# Do coupled levels always move apart?

Many students carry a rule out of their first quantum course: coupling pushes two energy levels apart, and it pushes hardest when the levels are closest. Test it on the two-state matrix

$$\begin{pmatrix}a&c\\d&b\end{pmatrix}$$

with real entries. Here $a$ and $b$ are the energies without coupling, and $c$ and $d$ are the couplings. A real Hermitian Hamiltonian has $c=d$. Truncated coupled-cluster theory, a standard method for molecules, takes its excitation energies from a real matrix that need not be symmetric, so there $c$ and $d$ may even differ in sign.

The figure shows the eigenvalues of this model, not of a particular molecule. The height of a curve is the change that coupling makes to the gap, where "gap" means the difference between the real parts of the two eigenvalues. All energies are in units of $g=\sqrt{|cd|}$.

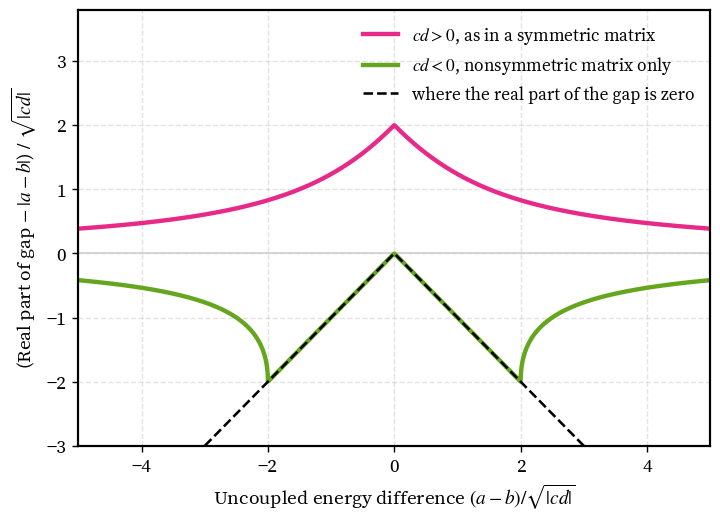

## Exercise

1. Let the uncoupled levels lie $3g$ apart. Read the heights of the magenta and green curves there, and find the gap in each case.
2. Square both gaps and compare them with the square of the uncoupled separation. Propose a rule for each curve, then test it at a separation of $4g$.
3. For each curve, decide whether the two halves of the students' rule hold: the direction of the push, and the place where it is strongest. Explain the shape of the green curve with your result from part 2.
4. Set $a=b$. What does the height of the green curve say about the gap there? Does coupling leave the eigenvalues unchanged?

## Solution

**1. From heights to gaps.** At a horizontal position of 3, the magenta curve lies at about $+0.6$ and the green curve at about $-0.75$. The height is a change, so the uncoupled separation must be added back:

$$\text{magenta: } 3+0.6=3.6,\qquad \text{green: } 3-0.75=2.25.$$

The same strength of coupling widens one gap and narrows the other. The two changes differ in size as well as in sign.

**2. The rule is in the squares.** The uncoupled separation has the square 9. The coupled gaps give

$$3.6^2\approx 13.0,\qquad 2.25^2\approx 5.1.$$

Within reading accuracy, one square has gained 4 and the other has lost 4. This suggests

$$(\text{gap}/g)^2=\left(\frac{a-b}{g}\right)^2\pm4,$$

with plus for magenta and minus for green, as long as the right-hand side is not negative.

At a separation of $4g$, the rule demands gaps of $\sqrt{20}\,g$ and $\sqrt{12}\,g$. Subtract $4g$ from each and compare the results with the two curves at 4.

The rule is exact. The eigenvalues have the sum $a+b$ and the product $ab-cd$, so the square of their difference is

$$(a+b)^2-4(ab-cd)=(a-b)^2+4cd.$$

Only the product $cd$ enters. In a symmetric matrix it equals $c^2$ and cannot be negative, which is why a first course shows only the magenta behaviour.

The rule also explains the unequal changes in part 1. Equal steps up and down in the square are unequal steps in its root, and the downward one is larger. Far from the centre the difference fades: at the edges of the figure, the two curves are almost mirror images.

**3. Testing the two halves.** The magenta curve obeys both. It is positive everywhere and peaks where the uncoupled levels coincide.

The green curve breaks both. It never rises above zero, so coupling never widens this gap. Its lowest points are the two sharp corners, away from the centre.

The squares tell us where the corners must be. The green gap closes when $(a-b)^2=4g^2$, that is, at $|a-b|=2g$. At that separation, coupling has removed the entire uncoupled gap. For closer levels, the real parts stay together, and the change is simply minus whatever separation there was to remove. This is why the green curve follows the dashed line between its corners. It climbs towards the centre because less separation is left to cancel, not because the coupling has weakened.

**4. What a height of zero hides.** At $a=b$, the green curve touches zero. The uncoupled gap was zero and the real gap is still zero, but the eigenvalues have changed. The square of their difference is now $-4g^2$, so the difference is $2ig$. Since their sum is $2a$, the eigenvalues are

$$a+ig\quad\text{and}\quad a-ig.$$

Without coupling, both would equal $a$. The levels have separated after all, along the imaginary axis, which the figure does not plot. Compare the size of this separation with the height of the magenta peak: changing the sign of $cd$ has kept the size of the splitting and turned it from real to imaginary.

A complex pair of excitation energies in a truncated coupled-cluster calculation is a product of the truncation, not a physical lifetime. In the full theory, the eigenvalues are those of the Hermitian Hamiltonian and therefore real.

The students' rule thus needs a condition: two coupled levels repel if $cd>0$. Hermiticity guarantees this whenever the coupling is not zero.